Dear colleague,

A cathode plated under an adsorbed suppressor can be stable against uniform disturbances and still separate into active patches, which have lost suppressor and plate fast, and passive patches, which have gained it and plate slowly. I derive here the growth rate of such a disturbance as a function of its wavenumber, deduce the conditions under which it is positive, and work them out for a model of your cell with its gap of $1$ mm. The theory is linear: it describes disturbances of infinitesimal amplitude about a uniform steady state.

\paragraph{Premises.}
The cathode is the plane $z=0$ and the counter electrode is the plane $z=L$. Both are equipotential conductors of unlimited lateral extent, and $\mathbf r$ denotes position along them. I treat the cathode as flat and fixed, so the thickness of the deposit is not a variable. The counter electrode is nonpolarizable, which means that the potential step between it and the bath does not depend on the current.

The bath has a uniform and constant composition right up to the electrodes. Its conductivity $\sigma$ is then a constant, and the concentrations of metal ion and suppressor are fixed parameters of the rate laws. By Ohm's law the current density in the bath is $-\sigma\nabla\phi$, where $\phi$ is the electric potential. Conservation of charge in the electroneutral bath gives
\begin{equation}
\nabla^2\phi=0,\qquad 0<z<L .
\label{laplace}
\end{equation}

Two fields describe the cathode: the fractional coverage $\theta(\mathbf r,t)$ by suppressor and the overpotential $E(\mathbf r,t)$. I count $E$ positive when the metal is more negative than at equilibrium, and the current density $j$ positive for deposition. The current density is a smooth local function $j(\theta,E)$, and the coverage obeys
\begin{equation}
\frac{\partial\theta}{\partial t}=g(\theta,E)+D_s\nabla_{\mathbf r}^2\theta .
\label{coverage}
\end{equation}
The smooth function $g$ is the net rate of adsorption less removal, and the surface diffusivity $D_s$ is a positive constant. Subscripts $\theta$ and $E$ denote partial derivatives taken at the steady state. I assume $j_E>0$: at frozen coverage, a larger overpotential drives a larger current. A suppressor has $j_\theta<0$.

The overpotential differs from the potential of the adjacent bath by a constant, because the metal is an equipotential. I choose the zero of $\phi$ so that this constant vanishes. The boundary conditions are then
\begin{equation}
\phi(\mathbf r,0)=E,\qquad
\sigma\,\frac{\partial\phi}{\partial z}\bigg|_{z=0}=j(\theta,E),\qquad
\phi(\mathbf r,L)=U .
\label{boundary}
\end{equation}
Here $U$ is the cell voltage counted from its equilibrium value, and your supply holds it fixed. The middle condition equates the current arriving from the bath with the deposition current, so it sets the capacitance of the double layer to zero. I shall restore that capacitance, and allow for a resistor in the leads, once the main result is in hand.

\paragraph{The steady state and its two slopes.}
In a uniform steady state the solution of (\ref{laplace}) is linear in $z$, namely $\phi=E+jz/\sigma$. The state is therefore fixed by
\begin{equation}
g(\theta,E)=0,\qquad U=E+R_0\,j(\theta,E),\qquad R_0=\frac{L}{\sigma},
\label{steady}
\end{equation}
where $R_0$ is the resistance of the gap multiplied by the electrode area.

The first of these equations defines the steady polarization curve. Wherever $g_\theta\neq0$, the implicit function theorem gives $d\theta/dE=-g_E/g_\theta$ along it, and the slope of the curve is
\begin{equation}
J\equiv\frac{dj}{dE}=j_E-\frac{j_\theta\,g_E}{g_\theta},
\qquad\text{so that}\qquad
g_E\,j_\theta=g_\theta\,(j_E-J).
\label{slope}
\end{equation}
Thus $j_E$ is the slope you would find before the coverage has had time to move, and $J$ is the slope of the curve of steady states, both plotted against $E$ with the ohmic drop removed. If you prefer to count anodic current and overpotential as positive, $g_E$ and $j_\theta$ both change sign, while $j_E$, $J$ and the product $g_Ej_\theta$ keep their values.

\paragraph{The response of the bath.}
The equations linearized about the steady state have coefficients that do not depend on $\mathbf r$ or $t$. Each lateral Fourier component therefore evolves by itself, and it suffices to consider a disturbance in which $\theta$, $E$ and $j$ depart from their steady values by the amplitudes $\delta\theta$, $\delta E$ and $\delta j$, each multiplied by $\exp(\lambda t)\cos(\mathbf p\cdot\mathbf r)$. The wavenumber is $p=|\mathbf p|$, the wavelength is $\ell=2\pi/p$, and $\lambda$ is the growth rate that we seek.

Let $\psi(z)$ be the corresponding amplitude of the potential. Equation (\ref{laplace}) becomes $\psi''=p^2\psi$, and (\ref{boundary}) requires $\psi(0)=\delta E$ and $\psi(L)=0$. The solution is
\begin{equation}
\psi(z)=\delta E\,\frac{\sinh p(L-z)}{\sinh pL}.
\label{potential}
\end{equation}
The current that it delivers to the cathode is $\delta j=\sigma\psi'(0)=-\sigma p\coth(pL)\,\delta E$. Solving for $\delta E$, we have
\begin{equation}
\delta E=-R_p\,\delta j,\qquad R_p=\frac{\tanh pL}{\sigma p}.
\label{resistance}
\end{equation}
A place that draws extra current loses overpotential, and $R_p$ is the resistance through which it does so. As $p\to0$ this resistance tends to $R_0$. For $pL\gg1$ the disturbance (\ref{potential}) decays into the bath as $\exp(-pz)$, and $R_p$ tends to $1/(\sigma p)$, the resistance of a layer of thickness $1/p$.

I shall need the shape of this function between the two limits. Put $x=pL$ and $R_p=R_0/u$. The partial-fraction expansion of the hyperbolic cotangent gives
\begin{equation}
u(x)=x\coth x=1+\sum_{n=1}^{\infty}\frac{2x^2}{x^2+n^2\pi^2}.
\label{series}
\end{equation}
Each term of the sum equals $2-2n^2\pi^2/(x^2+n^2\pi^2)$, which is an increasing and strictly concave function of the variable $x^2$. The same is then true of $u$, which rises from $u(0)=1$ without bound. Consequently $R_p$ falls steadily from $R_0$ toward zero as $p$ increases.

\paragraph{The dispersion relation.}
Linearizing the current law and the coverage equation (\ref{coverage}) gives
\begin{equation}
\delta j=j_\theta\,\delta\theta+j_E\,\delta E,\qquad
\lambda\,\delta\theta=(g_\theta-D_sp^2)\,\delta\theta+g_E\,\delta E .
\label{linear}
\end{equation}
Insert $\delta E=-R_p\,\delta j$ in the first equation. It becomes $(1+R_pj_E)\,\delta j=j_\theta\,\delta\theta$, and the bracket is positive because $j_E>0$. Hence the current and the overpotential follow the coverage according to
\begin{equation}
\delta j=\frac{j_\theta}{1+R_pj_E}\,\delta\theta,\qquad
\delta E=-\frac{R_p\,j_\theta}{1+R_pj_E}\,\delta\theta .
\label{follow}
\end{equation}
Since $j_\theta<0$, the troughs of coverage are the crests of current and the troughs of overpotential. These are the active patches, and the passive patches lie half a wavelength away.

Now substitute this $\delta E$ in the second equation of (\ref{linear}) and divide by $\delta\theta$:
\begin{equation}
\lambda(p)=g_\theta-\frac{R_p\,g_Ej_\theta}{1+R_pj_E}-D_sp^2 .
\label{raw}
\end{equation}
The three terms are the growth rate at fixed overpotential, the feedback through the bath, and the smoothing by surface diffusion. Over a common denominator the first two have the numerator $g_\theta+R_p(g_\theta j_E-g_Ej_\theta)$. By (\ref{slope}) the bracket equals $g_\theta J$, and so, for $g_\theta\neq0$,
\begin{equation}
\boxed{\;\lambda(p)=g_\theta\,\frac{1+R_pJ}{1+R_pj_E}-D_sp^2,\qquad
R_p=\frac{\tanh pL}{\sigma p}\;}
\label{dispersion}
\end{equation}
This is the dispersion relation. The rate is real, so a mode grows or decays in place without oscillating. It does not depend on the direction of $\mathbf p$, so stripes and any superposition of stripes of the same wavelength grow at the same rate.

\paragraph{Which steady states can form patterns.}
I call a steady state Turing-unstable if $\lambda(0)<0$ while $\lambda(p)>0$ for some $p>0$. The uniform mode has
\begin{equation}
\lambda(0)=g_\theta\,\frac{1+R_0J}{1+R_0j_E}.
\label{uniform}
\end{equation}
Suppose that this is negative, and take the possible signs of $g_\theta$ in turn.

If $g_\theta<0$, then $1+R_0J>0$. The expression $1+RJ$ is linear in $R$ and positive both at $R=0$ and at $R=R_0$, so it is positive at every $R_p$. Equation (\ref{dispersion}) then makes every mode decay. If $g_\theta=0$, we go back to (\ref{raw}), where $\lambda(0)<0$ requires $g_Ej_\theta>0$, and again every mode decays.

There remains $g_\theta>0$, for which the coverage would run away if the overpotential were held fixed. Here $\lambda(0)<0$ requires $1+R_0J<0$. A Turing-unstable state must therefore satisfy
\begin{equation}
g_\theta>0,\qquad J<0,\qquad L>\frac{\sigma}{|J|}.
\label{necessary}
\end{equation}
You need a branch of the polarization curve with negative slope, and a gap whose resistance $R_0$ exceeds $1/|J|$.

On this branch (\ref{slope}) gives $g_Ej_\theta>0$, hence $g_E<0$, and the second term of (\ref{raw}) is a damping. A region that loses suppressor draws more current, its overpotential falls, and the lower overpotential lets the coverage recover. For a uniform disturbance this feedback outweighs $g_\theta$. For a short wave the extra current meets the smaller resistance $R_p$, and once $R_p<1/|J|$ the feedback is too weak. Whether the wave then grows is decided by surface diffusion.

\paragraph{The threshold and the unstable band.}
Assume (\ref{necessary}) and define three positive numbers,
\begin{equation}
N=R_0|J|,\qquad w=R_0j_E,\qquad d=\frac{D_s}{g_\theta L^2},
\label{groups}
\end{equation}
of which $N$ exceeds $1$. Dividing (\ref{dispersion}) by $g_\theta$ and using $R_p=R_0/u$ gives
\begin{equation}
\Lambda(x)\equiv\frac{\lambda}{g_\theta}=\frac{u-N}{u+w}-d\,x^2
=1-\frac{N+w}{u+w}-d\,x^2 .
\label{scaled}
\end{equation}
For $x>0$ this is positive precisely when $d$ is smaller than
\begin{equation}
\Phi(x)=\frac{u(x)-N}{x^2\,[u(x)+w]} .
\label{neutral}
\end{equation}
Because $u$ increases from $1$ without bound, there is a single $x_0$ with $u(x_0)=N$. The function $\Phi$ is negative below $x_0$, positive above it, and tends to zero as $x\to\infty$. Being continuous, it attains a positive maximum $d_c$ at some $x_c>x_0$. A state that satisfies (\ref{necessary}) is therefore Turing-unstable if and only if
\begin{equation}
D_s<D_c\equiv d_c\,g_\theta L^2,\qquad d_c=\max_{x>0}\Phi(x).
\label{threshold}
\end{equation}

The growing modes form a single band, as the last form of (\ref{scaled}) shows. The function $1-(N+w)/(u+w)$ is strictly increasing and concave in $u$, and $u$ is strictly concave in $x^2$, so their composition is strictly concave in $x^2$. Subtracting $d\,x^2$, which is linear in that variable, preserves the property. Thus $\Lambda$ has a single maximum and at most two zeros. At $d=d_c$ the maximum touches zero at $x_c$, so the instability sets in at the finite wavelength $2\pi L/x_c$.

For $d<d_c$, the function $\Lambda$ is negative at $x=0$, positive at $x_c$ and negative at large $x$. It has two zeros $x_-$ and $x_+$, with the fastest mode $x_m$ between them. At either zero the fraction $(u-N)/(u+w)$ equals $d\,x^2$. That makes the fraction positive, and it is also less than $1$, whence
\begin{equation}
x_0<x_-<x_m<x_+<d^{-1/2}.
\label{band}
\end{equation}
The bath thus damps all wavelengths longer than $2\pi L/x_0$, and surface diffusion damps all those shorter than $2\pi\sqrt{D_s/g_\theta}$.

\paragraph{Closed forms for short waves.}
Replace $u$ by $x$ in (\ref{scaled}), which amounts to putting $\tanh pL=1$, and call the result $\tilde\Lambda(x)=(x-N)/(x+w)-d\,x^2$. The error of this replacement is
\begin{equation}
\Lambda-\tilde\Lambda=\frac{(N+w)(u-x)}{(u+w)(x+w)},\qquad
u-x=\frac{2x}{\exp(2x)-1}.
\label{error}
\end{equation}
It is positive and falls exponentially with $x$. A mode that grows according to $\tilde\Lambda$ therefore grows according to $\Lambda$ as well.

The counterpart of $\Phi$ is $(x-N)/[x^2(x+w)]$. Its derivative vanishes where $x(x+w)=(x-N)(3x+2w)$, that is, where $2x^2+(w-3N)x-2Nw=0$. The positive root and the maximum value are
\begin{equation}
\tilde x_c=\frac{3N-w+\sqrt{(9N+w)(N+w)}}{4},\qquad
\tilde d_c=\frac{\tilde x_c-N}{\tilde x_c^{\,2}\,(\tilde x_c+w)}<d_c .
\label{sufficient}
\end{equation}
Together with (\ref{necessary}), the inequality $d<\tilde d_c$ is a sufficient condition for patterns that you can evaluate by hand.

The maximum of $\tilde\Lambda$ lies where $(N+w)/(x+w)^2=2d\,x$. Restoring dimensions and using (\ref{slope}), we find that its wavenumber $\tilde p_m$ solves
\begin{equation}
\tilde p_m\Bigl(\tilde p_m+\frac{j_E}{\sigma}\Bigr)^2=p_*^3,\qquad
p_*=\Bigl[\frac{g_\theta\,(j_E-J)}{2\sigma D_s}\Bigr]^{1/3}.
\label{fastest}
\end{equation}
The left side exceeds $\tilde p_m^3$. By the inequality of the arithmetic and geometric means it is less than $[\tilde p_m+2j_E/(3\sigma)]^3$. Therefore
\begin{equation}
p_*-\frac{2j_E}{3\sigma}<\tilde p_m<p_* .
\label{bounds}
\end{equation}
When $p_*$ is much larger than both $1/L$ and $j_E/\sigma$, the fastest wavelength is thus close to $2\pi/p_*$. At a given coverage and overpotential it then varies as $(\sigma D_s)^{1/3}$ and is independent of the gap, although the gap still decides through (\ref{necessary}) whether the uniform mode is stable.

\paragraph{A resistor in the leads.}
Suppose that you add a series resistor whose resistance, multiplied by the electrode area, is $R_e$. Raise the supply voltage by $R_e$ times the steady current density, so that the steady state stays the same, and hold it at the new value. The voltage drop across the resistor responds to the mean current density. A mode with $p>0$ has zero mean, so its growth rate is unchanged. For the uniform mode, $R_0$ in (\ref{uniform}) is replaced by $R_0+R_e$. Control of the total current is the limit $R_e\to\infty$, in which
\begin{equation}
\lambda(0)\to g_\theta\,\frac{J}{j_E}.
\label{galvanostatic}
\end{equation}
This is negative on the whole branch $g_\theta>0$, $J<0$. A galvanostat therefore stabilizes the uniform mode there for any gap, but it leaves every growing mode with $p>0$ as it was.

\paragraph{The double layer.}
Return to fixed $U$ without a resistor, and give the interface a constant capacitance $C$ per unit area. The current from the bath is now $j+C\,\partial E/\partial t$, and it is the amplitude of this total current that enters (\ref{resistance}). Writing $\mu$ for the new growth rate, we have
\begin{equation}
\begin{aligned}
\mu\,\delta\theta&=(g_\theta-D_sp^2)\,\delta\theta+g_E\,\delta E,\\
C\mu\,\delta E&=-j_\theta\,\delta\theta-(j_E+1/R_p)\,\delta E .
\end{aligned}
\label{pair}
\end{equation}
Introduce the charging time $\tau_p=CR_p/(1+R_pj_E)$. The determinant of the pair vanishes when $(\mu-g_\theta+D_sp^2)(\mu+1/\tau_p)+g_Ej_\theta/C=0$. Multiplying by $\tau_p$ and recognizing (\ref{raw}) in the constant term gives
\begin{equation}
\tau_p\,\mu^2+\bigl[1-\tau_p(g_\theta-D_sp^2)\bigr]\mu-\lambda(p)=0 .
\label{quadratic}
\end{equation}
As $C\to0$, the root that stays finite tends to $\lambda(p)$.

The time $\tau_p$ increases with $R_p$, so $\tau_p\le\tau_0$. If $g_\theta\tau_0<1$, the square bracket is positive for every $p$, and the two roots have a negative sum and the product $-\lambda(p)/\tau_p$. When $\lambda(p)<0$, both roots have negative real parts. When $\lambda(p)>0$, they are real and one is positive. Under the condition $g_\theta\tau_0<1$, the capacitance therefore changes neither the threshold nor the edges of the band.

\paragraph{A rate law for suppressor breakdown.}
To obtain numbers I take a model in which the suppressor adsorbs on free sites and is consumed in proportion to its coverage and to the deposition current, while the current follows a cathodic Tafel law:
\begin{equation}
g=k\Bigl[1-\theta-\theta\,\frac{j}{j_*}\Bigr],\qquad
j=j_0\,h(\theta)\exp(bE),\qquad b=\frac{\alpha e}{k_BT}.
\label{model}
\end{equation}
Here $k$ is the adsorption rate constant, $j_*$ is the current density that holds the steady coverage at one half, and $j_0$ is the Tafel prefactor of the bare metal. The blocking function $h$ is positive and decreasing for $0\le\theta<1$, with $h(0)=1$. In $b$, the transfer coefficient is $\alpha$, the elementary charge $e$, Boltzmann's constant $k_B$ and the temperature $T$.

The condition $g=0$ gives the steady curve with $\theta$ as parameter:
\begin{equation}
j=j_*\,\frac{1-\theta}{\theta},\qquad
E=\frac1b\,\ln\frac{j}{j_0\,h(\theta)} .
\label{curve}
\end{equation}
Define $m=-\theta(1-\theta)\,h'/h$. Differentiating the current law gives $j_E=bj$ and $j_\theta=-mj/[\theta(1-\theta)]$. Differentiating $g$ gives $g_E=-k\theta j_E/j_*$ and $g_\theta=-k(1+j/j_*+\theta j_\theta/j_*)$. With $j/j_*$ taken from (\ref{curve}) and $J$ from (\ref{slope}), these reduce to
\begin{equation}
g_E=-kb\,(1-\theta),\qquad
g_\theta=\frac{k\,(m-1)}{\theta},\qquad
J=-\frac{bj}{m-1}.
\label{derivatives}
\end{equation}
In this model $g_\theta>0$ and $J<0$ are one and the same condition, $m>1$. Since $N=w/(m-1)$, the three requirements (\ref{necessary}) become
\begin{equation}
1<m<1+w,\qquad w=\frac{bjL}{\sigma}.
\label{window}
\end{equation}

The form of the blocking function matters. Linear blocking, $h=1-\beta\theta$ with $0<\beta\le1$, gives $m=\beta\theta(1-\theta)/(1-\beta\theta)\le\theta<1$, so with the rate law (\ref{model}) it produces no patterns. I take instead $h=\exp(-a\theta)$, which describes a suppressor that raises the activation energy of deposition by $a\theta k_BT$. Then $m=a\theta(1-\theta)$, and for $a>4$ this exceeds $1$ between the coverages
\begin{equation}
\theta_\pm=\frac12\Bigl(1\pm\sqrt{1-\frac4a}\Bigr).
\label{folds}
\end{equation}
As the coverage falls, the steady current (\ref{curve}) rises monotonically, whereas $E$ rises, turns back between $\theta_+$ and $\theta_-$, and rises again. The polarization curve is S-shaped, and its middle branch is the one on which patterns can form.

\paragraph{Your thin-gap cell.}
Take $L=1$ mm and $T=300$ K. The following are assumed parameters of a model bath, so the results belong to that model: $\sigma=5$ S/m, $k=0.1$ s$^{-1}$, $j_*=30$ mA/cm$^2$, $j_0=1$ mA/cm$^2$, $\alpha=0.5$, $a=6$, $D_s=1$ $\mu$m$^2$/s and $C=0.2$ F/m$^2$.

The branch of negative slope extends from $\theta_-=0.211$ to $\theta_+=0.789$. Choose the operating point $\theta=0.6$ on it. Equations (\ref{curve}) and (\ref{steady}) give $j=20$ mA/cm$^2$, $E=341$ mV and $R_0=2$ $\Omega\,$cm$^2$, so you would set $U=381$ mV. At this point $m=1.44$, and the coefficients of the dispersion relation are
\begin{equation}
g_\theta=0.0733\ \mathrm{s^{-1}},\qquad
j_E=0.387\ \mathrm{S/cm^2},\qquad
J=-0.879\ \mathrm{S/cm^2}.
\end{equation}

The dimensionless groups are $N=1.76$, $w=0.774$ and $d=1.36 \times 10^{-5}$. The gap exceeds the least value $\sigma/|J|=0.569$ mm demanded by (\ref{necessary}), so the uniform mode decays. Maximizing (\ref{neutral}) numerically gives $d_c=0.0379$ at $x_c=2.66$, against $\tilde d_c=0.0372$ from the closed form (\ref{sufficient}). The critical diffusivity is $D_c=2780$ $\mu$m$^2$/s. The assumed $D_s$ lies below it, so the state is Turing-unstable. The charging time is $\tau_0=0.0226$ ms and $g_\theta\tau_0=1.65 \times 10^{-6}$ is less than $1$, so the double layer does not alter this verdict.

The wavelength $\ell$ decides whether a disturbance grows, as the plot of (\ref{dispersion}) shows for $\theta=0.6$, $L=1$ mm and $D_s=1$ $\mu$m$^2$/s. Surface diffusion closes the band of growing modes at short wavelengths, where the rate would otherwise approach $g_\theta$, and the bath closes it at long ones, where the rate tends to the negative value of the uniform mode. The short-wave form, with $\tanh pL=1$, follows the full rate over nearly the whole band and falls visibly below it only at wavelengths of several times the gap.

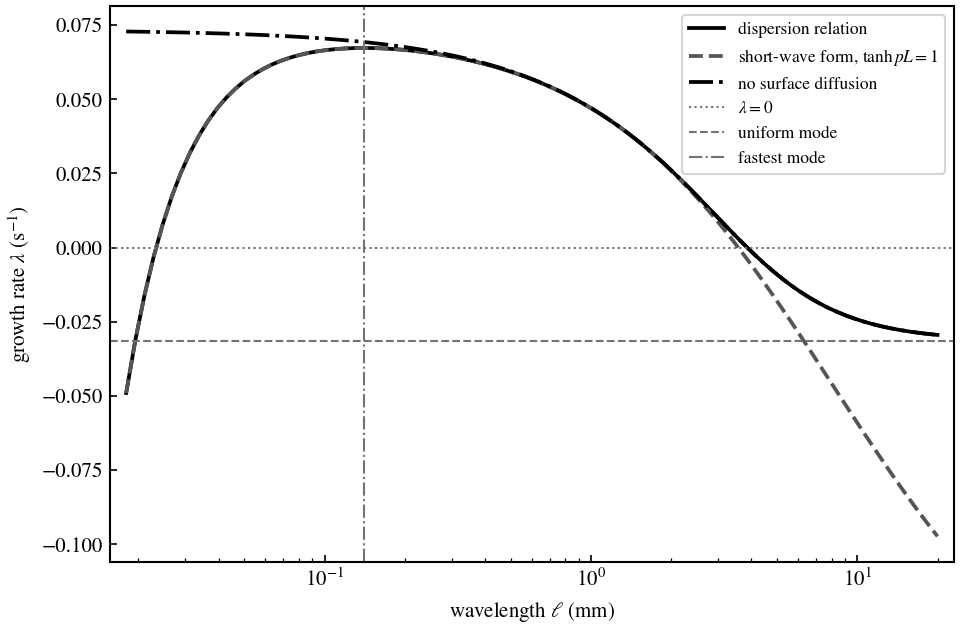

Equation (\ref{dispersion}) gives the following rates, of which the first belongs to the uniform mode and the fourth to the fastest.
\begin{center}
\begin{tabular}{ccc}
\hline
$\ell$ (mm) & $R_p/R_0$ & $\lambda$ (s$^{-1}$)\\
\hline
$\infty$ & $1$ & $-0.0314$\\
$10$ & $0.886$ & $-0.0243$\\
$2$ & $0.317$ & $0.0260$\\
$0.140$ & $0.0223$ & $0.0673$\\
$0.05$ & $0.00796$ & $0.0561$\\
$0.02$ & $0.00318$ & $-0.0260$\\
\hline
\end{tabular}
\end{center}
The zeros of (\ref{scaled}) put the growing wavelengths between $23.3$ $\mu$m and $3.86$ mm. The fastest is $140$ $\mu$m, for which the cube-root formula (\ref{fastest}) gives $2\pi/p_*=139$ $\mu$m. In this model of your cell, a uniform disturbance of the coverage dies away with a time constant of $31.9$ s, while active and passive stripes with a period of $140$ $\mu$m grow exponentially with a time constant of $14.9$ s.